\section*{Saturation void volume and critical reservoir size}

A sealed metal that shrinks more on cooling than its cavity does must either stretch or leave part of the cavity empty. Seven problems lead from this choice to the largest void volume that cooling can produce, and then to the smallest plate that can supply a void of given size. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Model and conventions}

\begin{enumerate}
\item At the temperature $T_0$ the metal fills a closed cavity of volume $V$, called the reservoir. There is no stress and no void. The assembly is cooled to $T_0-\Delta T$, with $\Delta T>0$. No current flows.
\item The walls pass no atoms, and the metal stays in contact with them except where a void lies. The stress-free volume of the metal is fixed by the temperature: no volume is released by grain growth or by the loss of excess vacancies.
\item The surroundings are linear elastic, stable and free of external loads. They have one isotropic linear expansion coefficient $\alpha_s\geq 0$ throughout, while their stiffness may be anisotropic and may vary from place to place. The metal is cubic, with expansion coefficient $\alpha_m$, and $\Delta\alpha=\alpha_m-\alpha_s>0$. Coefficients and moduli are constant over the temperature range.
\item The metal carries a uniform hydrostatic stress $\sigma$, positive in tension, which acts on the whole wall. The model omits the local disturbance of this stress by a void. Voids are empty, and their total volume is $V_v$.
\item Strains are small and are kept to first order from Problem 2 on. The surface energy of a void is zero unless it is introduced explicitly.
\end{enumerate}

\emph{Complete relaxation} means the state in which the stress vanishes everywhere in the metal.

The numerical examples use compiled values for Cu: $\alpha_m=16.5$~ppm/K (Kaye and Laby Online, 293~K), and the elastic constants $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa (Blaschke, room temperature). The cooling is $\Delta T=200$~K, and the surroundings have an assumed $\alpha_s=3$~ppm/K. Results that rest on this or another assumed parameter belong to the model system.

\subsection*{Problem 1. The volume mismatch}

Take the metal out of its cavity and cool the two separately. By how much does the volume of the cavity then exceed that of the metal? Give the first-order result and bound its error.

\paragraph{Solution.}
A linear expansion coefficient is $\alpha=\mathrm{d}\ln\ell/\mathrm{d}T$ for any stress-free length $\ell$. With constant $\alpha$, cooling multiplies each length by $\exp(-\alpha\Delta T)$ and each volume by the cube of this factor. The free metal therefore has the volume $V\exp(-3\alpha_m\Delta T)$.

\begin{quote}
\textbf{Predict.} Does the empty cavity grow or shrink when the solid around it cools? Does the change depend on the stiffness of that solid?
\end{quote}

Try a deformation in which every length of the surroundings shrinks by the same factor $\exp(-\alpha_s\Delta T)$. It equals the thermal contraction at each point, because $\alpha_s$ is uniform, so the elastic strain and the stress are zero. Zero stress satisfies equilibrium and leaves all surfaces free of load. By Kirchhoff's uniqueness theorem for a stable linear elastic body, this is the solution up to a rigid motion. The cavity shrinks to $V\exp(-3\alpha_s\Delta T)$, and neither its shape nor any modulus has entered.

The difference between the two volumes is
\begin{equation}
V_{\mathrm{gap}}=V\left(\mathrm{e}^{-3\alpha_s\Delta T}-\mathrm{e}^{-3\alpha_m\Delta T}\right)
=V\int_{3\alpha_s\Delta T}^{3\alpha_m\Delta T}\mathrm{e}^{-w}\,\mathrm{d}w .
\label{eq:gap}
\end{equation}
The length of the integration interval defines the volume mismatch
\begin{equation}
\varepsilon=3\,\Delta\alpha\,\Delta T ,
\label{eq:eps}
\end{equation}
in which the factor 3 counts the three directions of contraction. Inside the interval the integrand lies between $1-3\alpha_m\Delta T$ and 1, so
\begin{equation}
(1-3\alpha_m\Delta T)\,\varepsilon V<V_{\mathrm{gap}}<\varepsilon V .
\label{eq:bracket}
\end{equation}
The first-order result $\varepsilon V$ is thus an upper bound, and $V_{\mathrm{gap}}$ falls short of it by a fraction smaller than $3\alpha_m\Delta T$.

For the model system $\Delta\alpha=13.5$~ppm/K and $\varepsilon=0.810\,\%$, while Eq.~\eqref{eq:gap} gives $V_{\mathrm{gap}}/V=0.805\,\%$. The relative shortfall is $0.58\,\%$, within the bound of $0.99\,\%$.

\subsection*{Problem 2. Two elastic responses}

Find the volume changes that the stress $\sigma$ produces in the metal and in the cavity. Evaluate the second for a spherical cavity of radius $R$ in an unbounded, uniform, isotropic medium of shear modulus $G$.

\paragraph{Solution.}
Give a cubic crystal the same normal strain $\eta$ along its three axes. Each normal stress is then $(C_{11}+2C_{12})\eta$, there is no shear stress, and the volume strain is $3\eta$. Hence
\begin{equation}
\frac{\delta V_{\mathrm{metal}}}{V}=\frac{\sigma}{K},\qquad K=\frac{C_{11}+2C_{12}}{3}.
\label{eq:bulk}
\end{equation}
This state looks the same in every orientation, so all grains of a polycrystal strain alike and share the bulk modulus $K$. The compiled constants give $K=136.9$~GPa for Cu.

\begin{quote}
\textbf{Predict.} The metal is in tension. Which way do the walls move?
\end{quote}

The metal pulls the walls inward. Since the surroundings are linear, the response can be written
\begin{equation}
\frac{\delta V_{\mathrm{cavity}}}{V}=-S\sigma ,
\label{eq:compliance}
\end{equation}
which defines the cavity compliance $S$. By Clapeyron's theorem the stored energy is half the product of the load and the displacement on which it works, here $\tfrac12 SV\sigma^2$. Stability makes this energy positive, so $S>0$ and the cavity shrinks. Rigid walls are the limit $S\to0$. The single number $S$ carries the effect of both the cavity's shape and the stiffness around it.

For the sphere, let $\rho$ be the distance from the centre and try the radial displacement $u=b/\rho^2$, which vanishes far away. The radial strain is $-2b/\rho^3$ and the two tangential strains are $b/\rho^3$. Their sum is zero, so each stress is $2G$ times its strain:
\begin{equation}
\sigma_{\rho\rho}=-\frac{4Gb}{\rho^3},\qquad \sigma_{\theta\theta}=\frac{2Gb}{\rho^3}.
\end{equation}
These stresses satisfy radial equilibrium, $\mathrm{d}\sigma_{\rho\rho}/\mathrm{d}\rho+2(\sigma_{\rho\rho}-\sigma_{\theta\theta})/\rho=0$. The wall condition $\sigma_{\rho\rho}(R)=\sigma$ fixes $b=-\sigma R^3/(4G)$. The relative volume change of the cavity is $3u(R)/R=-3\sigma/(4G)$, and therefore
\begin{equation}
S_{\mathrm{sphere}}=\frac{3}{4G}.
\label{eq:sphere}
\end{equation}

\subsection*{Problem 3. The volume balance}

Put the metal back into the cooled cavity. Relate its stress to the void volume, and find the stress $\sigma_0$ before any void has formed. Evaluate $\sigma_0$ for a spherical Cu reservoir with the assumed shear moduli $G=1$, $10$ and $100$~GPa.

\paragraph{Solution.}
To first order the thermal and elastic changes add:
\begin{equation}
V_{\mathrm{cavity}}=V(1-3\alpha_s\Delta T-S\sigma),\qquad
V_{\mathrm{metal}}=V\left(1-3\alpha_m\Delta T+\frac{\sigma}{K}\right).
\label{eq:volumes}
\end{equation}
The second expression holds with or without a void. The atoms that leave a growing void stay inside the cavity, so the amount of metal does not change.

\begin{quote}
\textbf{Predict.} Metal and surroundings act as two springs. Do their stiffnesses add, or their compliances?
\end{quote}

The voids occupy whatever the metal does not fill, $V_v=V_{\mathrm{cavity}}-V_{\mathrm{metal}}$. Subtraction gives
\begin{equation}
V_v=V\left(\varepsilon-\frac{\sigma}{B}\right),\qquad \frac1B=\frac1K+S .
\label{eq:balance}
\end{equation}
The compliances add, because both springs carry the same stress. The effective modulus $B$ lies between 0 and $K$. Equation~\eqref{eq:balance} divides the mismatch volume $\varepsilon V$ into three parts: the void $V_v$, the stretch $V\sigma/K$ of the metal, and the inward displacement $VS\sigma$ of the walls.

Setting $V_v=0$ gives the initial stress, and solving for $\sigma$ gives its decline as voids grow:
\begin{equation}
\sigma_0=B\varepsilon,\qquad \sigma=\sigma_0\left(1-\frac{V_v}{\varepsilon V}\right).
\label{eq:stress}
\end{equation}
With Eq.~\eqref{eq:sphere}, the three model spheres have the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$G$ (GPa) & $B$ (GPa) & $\sigma_0$ (MPa)\\
\hline
$1$ & $1.32$ & $10.7$\\
$10$ & $12.1$ & $98.4$\\
$100$ & $67.5$ & $547$\\
\hline
\end{tabular}
\end{center}

The initial stress in the stiffest surroundings is $51.2$ times that in the softest.

\subsection*{Problem 4. The saturation volume}

Hold the assembly at $T_0-\Delta T$ and find the void volume that minimises the elastic energy. Then follow the approach to it, assuming that the void volume grows at a rate equal to a constant $\Gamma>0$ times the energy released per unit of new void volume.

\paragraph{Solution.}
The metal stores $(V/K)\sigma^2/2$ and the surroundings store $SV\sigma^2/2$. With Eq.~\eqref{eq:balance} their sum and its derivative are
\begin{equation}
U=\frac{V}{B}\,\frac{\sigma^2}{2}=\frac{BV}{2}\left(\varepsilon-\frac{V_v}{V}\right)^2,\qquad
\frac{\mathrm{d}U}{\mathrm{d}V_v}=-\sigma .
\label{eq:energy}
\end{equation}
The energy released per unit of new void volume is the tension itself.

\begin{quote}
\textbf{Predict.} Give the three spheres of Problem 3 the same volume. Which one ends with the largest void?
\end{quote}

They end with equal voids. The energy is a parabola in $V_v$ whose curvature depends on $B$, but whose minimum lies at $\sigma=0$ for every $B$. The void volume at complete relaxation is the \emph{saturation volume}
\begin{equation}
\boxed{V_{\mathrm{sat}}=\varepsilon V=3\,\Delta\alpha\,\Delta T\,V .}
\label{eq:sat}
\end{equation}
Problem 1 gives the same answer without using a uniform stress along the way. A stress-free metal exerts no force on the walls, so the cavity has the volume that it would have if empty, and the metal has its free volume. The voids then add up to $V_{\mathrm{gap}}$, which Eq.~\eqref{eq:bracket} ties to $\varepsilon V$. Neither the stiffness of the surroundings nor the number and shape of the voids enters this argument.

The assumed growth law, combined with Eq.~\eqref{eq:balance}, reads
\begin{equation}
\frac{\mathrm{d}V_v}{\mathrm{d}t}=\Gamma\sigma=\frac{\Gamma B}{V}\,(V_{\mathrm{sat}}-V_v).
\label{eq:rate}
\end{equation}
Its solution with $V_v=0$ at $t=0$ is
\begin{equation}
V_v(t)=V_{\mathrm{sat}}\left(1-\mathrm{e}^{-t/\tau}\right),\qquad \tau=\frac{V}{\Gamma B}.
\label{eq:time}
\end{equation}
At fixed $\Gamma$ and $V$, stiffer surroundings raise the initial rate $\Gamma B\varepsilon$ and shorten the time $\tau$ by the same factor. The product of the two is $\varepsilon V$, from which $B$ has cancelled.

\subsection*{Problem 5. A void with surface energy}

Let there be one spherical void of radius $r$ inside the metal, with a constant surface energy $\gamma$ per unit area. Find its stable volume and compare it with $V_{\mathrm{sat}}$. Evaluate the result for the three spheres of Problem 3, with an assumed reservoir radius $R=1\,\mu\mathrm{m}$ and an assumed $\gamma=1.5$~J/m$^2$.

\paragraph{Solution.}
The free energy is $F=U+4\pi r^2\gamma$. A step $\mathrm{d}r$ adds the area $8\pi r\,\mathrm{d}r$ and the volume $4\pi r^2\,\mathrm{d}r$, whose ratio is $2/r$. The driving force and the growth law become
\begin{equation}
-\frac{\mathrm{d}F}{\mathrm{d}V_v}=\sigma-\frac{2\gamma}{r},\qquad
\frac{\mathrm{d}V_v}{\mathrm{d}t}=\Gamma\left(\sigma-\frac{2\gamma}{r}\right).
\label{eq:capillary}
\end{equation}
A hemispherical void on a flat wall has half the curved area and half the volume. It obeys the same law if baring the wall costs no energy.

\begin{quote}
\textbf{Predict.} Does the void now stop above or below $V_{\mathrm{sat}}$? Is its final volume still independent of the stiffness?
\end{quote}

Growth stops at $\sigma=2\gamma/r$, with the metal still in tension. Relaxation is incomplete, and Eq.~\eqref{eq:balance} gives $V_v=V_{\mathrm{sat}}-2\gamma V/(Br)$. This volume is below $V_{\mathrm{sat}}$ and depends on $B$.

To solve for it, define the radius $r_s$ by $4\pi r_s^3/3=V_{\mathrm{sat}}$ and put $x=r/r_s$. Equation~\eqref{eq:stress} becomes $\sigma=\sigma_0(1-x^3)$, so that
\begin{equation}
\sigma-\frac{2\gamma}{r}=\frac{\sigma_0}{x}\left(x-x^4-\kappa\right),\qquad
\kappa=\frac{2\gamma}{\sigma_0 r_s}.
\label{eq:kappa}
\end{equation}
The function $x-x^4$ vanishes at $x=0$ and $x=1$. Between them it has one maximum, at $x=4^{-1/3}$, of height
\begin{equation}
\kappa_{\max}=\frac{3}{4^{4/3}}=0.472.
\end{equation}
For $\kappa>\kappa_{\max}$ the driving force is negative at every radius, and any void closes. For $0<\kappa<\kappa_{\max}$ the equation $x-x^4=\kappa$ has two positive roots. A void grows between them and shrinks outside them, so the smaller root is a threshold for growth and the larger is the stable size.

The stable root lies between $4^{-1/3}$ and 1 and satisfies $1-x^3=\kappa/x$. Since $x^3=V_v/V_{\mathrm{sat}}$,
\begin{equation}
\kappa<1-\frac{V_v}{V_{\mathrm{sat}}}<4^{1/3}\kappa .
\label{eq:deficit}
\end{equation}
The stable void therefore approaches the saturation volume as $\kappa\to0$.

For the model spheres $r_s=R\,\varepsilon^{1/3}=201$~nm. With $G=100$~GPa, $\kappa=0.0273$ and the stable void holds $97.2\,\%$ of $V_{\mathrm{sat}}$. With $G=10$~GPa, $\kappa=0.152$ and it holds $83.9\,\%$. With $G=1$~GPa, $\kappa=1.40$ exceeds $\kappa_{\max}$ and no void survives.

The stable void falls further below $V_{\mathrm{sat}}$ as the surroundings soften, and it disappears after shrinking to $V_{\mathrm{sat}}/4$, where $\kappa=\kappa_{\max}$. The curves show its volume against $G$ for spherical Cu reservoirs with $R=0.1$, $1$ and $10\,\mu\mathrm{m}$, at fixed $\gamma=1.5$~J/m$^2$ and $\varepsilon=0.810\,\%$. For $R=1\,\mu\mathrm{m}$ no void survives below $G=3.0$~GPa; a larger reservoir keeps its void in softer surroundings and comes closer to saturation.

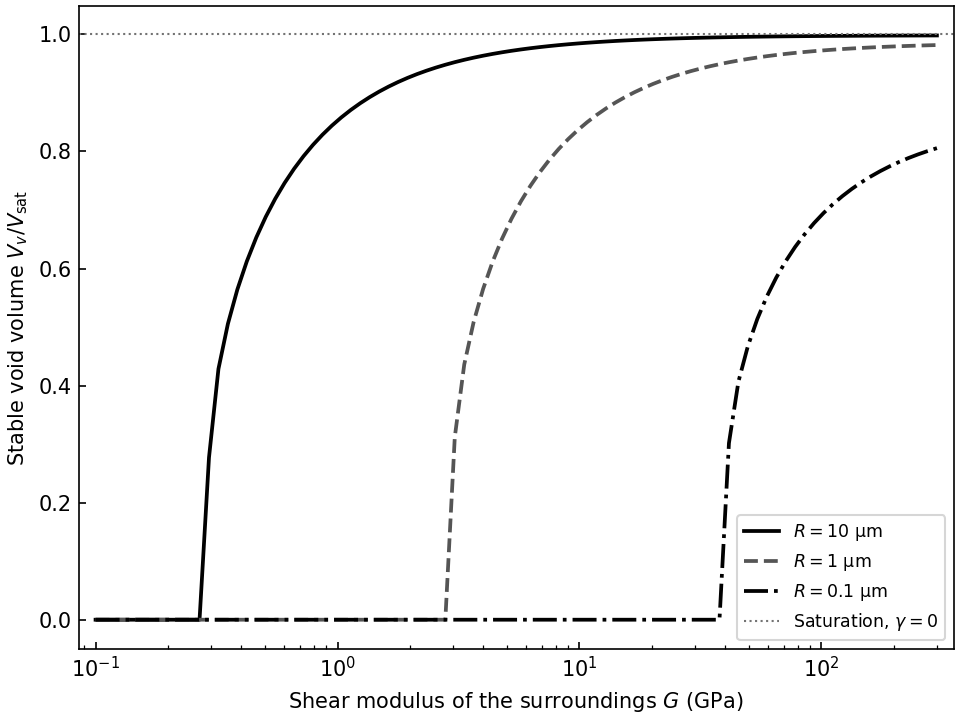

\subsection*{Problem 6. The critical reservoir}

The reservoir is a plate of area $A$ and thickness $h$. Define failure as the presence of a void whose volume reaches a critical value $V_c$. Let the temperature follow any course between $T_0$ and $T_0-\Delta T$. For which areas is failure impossible?

\paragraph{Solution.}
The first step is to bound the void volume at all times.

\begin{quote}
\textbf{Predict.} Can repeated heating and cooling push the total void volume beyond the saturation volume of the lowest temperature?
\end{quote}

Within the model it cannot. At any instant the mismatch $\varepsilon'$ is at most the value $\varepsilon$ of the lowest temperature, and Eq.~\eqref{eq:balance} gives $\sigma=B(\varepsilon'-V_v/V)$. Whenever $V_v\geq\varepsilon V$, this stress is zero or compressive. No void then grows under Eq.~\eqref{eq:rate} or Eq.~\eqref{eq:capillary}, even if $\Gamma$ differs from void to void and changes with temperature. A total that starts below $\varepsilon V$ therefore cannot rise above it. With $V=Ah$,
\begin{equation}
V_v\leq 3\,\Delta\alpha\,\Delta T\,Ah .
\label{eq:ceiling}
\end{equation}
A single void is no larger than the total. Thermal mismatch alone thus cannot produce a void of volume $V_c$ if
\begin{equation}
\boxed{A<A_c=\frac{V_c}{3h\,\Delta\alpha\,\Delta T}.}
\label{eq:critical}
\end{equation}
The critical area contains no modulus, no rate constant and no surface energy. It rests on the premises of a sealed, initially void-free reservoir under uniform stress, in elastic surroundings with a single expansion coefficient.

\begin{quote}
\textbf{Predict.} Must a plate with $A>A_c$ fail?
\end{quote}

It need not. The total may be shared among several voids, each smaller than $V_c$, and Problem 5 shows that surface energy can stop the growth early or close a void. Failure does follow for $A>A_c$ if the surface energy is zero, the plate is held at $T_0-\Delta T$, and all the empty volume collects in one void. Setting $V_v=V_c$ in Eq.~\eqref{eq:time} and using $V_c/V_{\mathrm{sat}}=A_c/A$ then gives the failure time
\begin{equation}
t_c=-\tau\ln\left(1-\frac{A_c}{A}\right),
\label{eq:tc}
\end{equation}
and $t_c/\tau$ diverges as $A$ falls to $A_c$.

\subsection*{Problem 7. A Cu plate feeding a via}

A square Cu plate has the side $L=10\,\mu\mathrm{m}$ and the thickness $h=300$~nm. A round via of diameter $d=100$~nm lands on its upper face. A barrier at the foot of the via passes no Cu, so the plate is the whole reservoir. The cooling and the expansion coefficients are those of Problem 1. Assume that the contact fails when a hemispherical void in the plate, centred under the via, covers its foot.

(a) Find the saturation volume. (b) Does the size of the plate exclude failure? (c) How small a plate, or how small a cooling, would exclude it? (d) Repeat the size estimate for the stricter requirement that the void must empty a cylinder of diameter $d$ through the full thickness.

\paragraph{Solution.}
(a) The plate has $A=L^2=100\,\mu\mathrm{m}^2$ and $V=30\,\mu\mathrm{m}^3$. With $\varepsilon=0.810\,\%$, Eq.~\eqref{eq:sat} gives
\begin{equation}
V_{\mathrm{sat}}=0.243\,\mu\mathrm{m}^3 .
\end{equation}
The compliance of the flat cavity is not needed for this result.

\begin{quote}
\textbf{Predict.} Gather this volume into one round hole through the plate. Is the hole narrower or wider than the via?
\end{quote}

A hole of diameter $D$ has the volume $\pi D^2h/4$. Equating this to $\varepsilon L^2h$ gives $D=L\sqrt{4\varepsilon/\pi}=1.02\,\mu\mathrm{m}$, about ten times the diameter of the via.

(b) The critical hemisphere has the radius $d/2$, which is less than $h$, so it fits inside the plate. Its volume is
\begin{equation}
V_c=\frac{2\pi}{3}\left(\frac d2\right)^3=\frac{\pi d^3}{12}=2.62 \times 10^{-4}\,\mu\mathrm{m}^3 .
\end{equation}
The ratio $V_{\mathrm{sat}}/V_c$ is $928$, so the size of the plate does not exclude failure. By Eq.~\eqref{eq:stress}, a single void reaches $V_c$ when the stress has dropped by $0.108\,\%$ of its initial value. Under the conditions of Eq.~\eqref{eq:tc}, this happens after $0.108\,\%$ of the relaxation time $\tau$.

(c) Equation~\eqref{eq:critical} gives
\begin{equation}
A_c=\frac{\pi d^3}{36\,h\,\Delta\alpha\,\Delta T}=0.108\,\mu\mathrm{m}^2 ,
\end{equation}
the area of a square of side $328$~nm. If the plate keeps its full size, Eq.~\eqref{eq:ceiling} excludes failure for coolings below $V_c/(3\,\Delta\alpha\,V)=0.215$~K.

\begin{quote}
\textbf{Predict.} In part (d) the critical void spans the thickness. How does the critical area now depend on $h$?
\end{quote}

(d) The critical volume is $V_c'=\pi d^2h/4$, which is $9.0$ times the volume of the hemisphere. Both this volume and the saturation volume are proportional to $h$, so the thickness cancels:
\begin{equation}
A_c'=\frac{\pi d^2}{12\,\Delta\alpha\,\Delta T}=0.970\,\mu\mathrm{m}^2 .
\end{equation}
This is a square of side $985$~nm, and the given plate has $103$ times its area.

Under either criterion the model plate of side $10\,\mu\mathrm{m}$ holds enough mismatch volume to open the via. A sealed square plate of the same thickness with a side below $328$~nm cannot form even the hemispherical void from this cooling, whatever the stiffness of its elastic surroundings.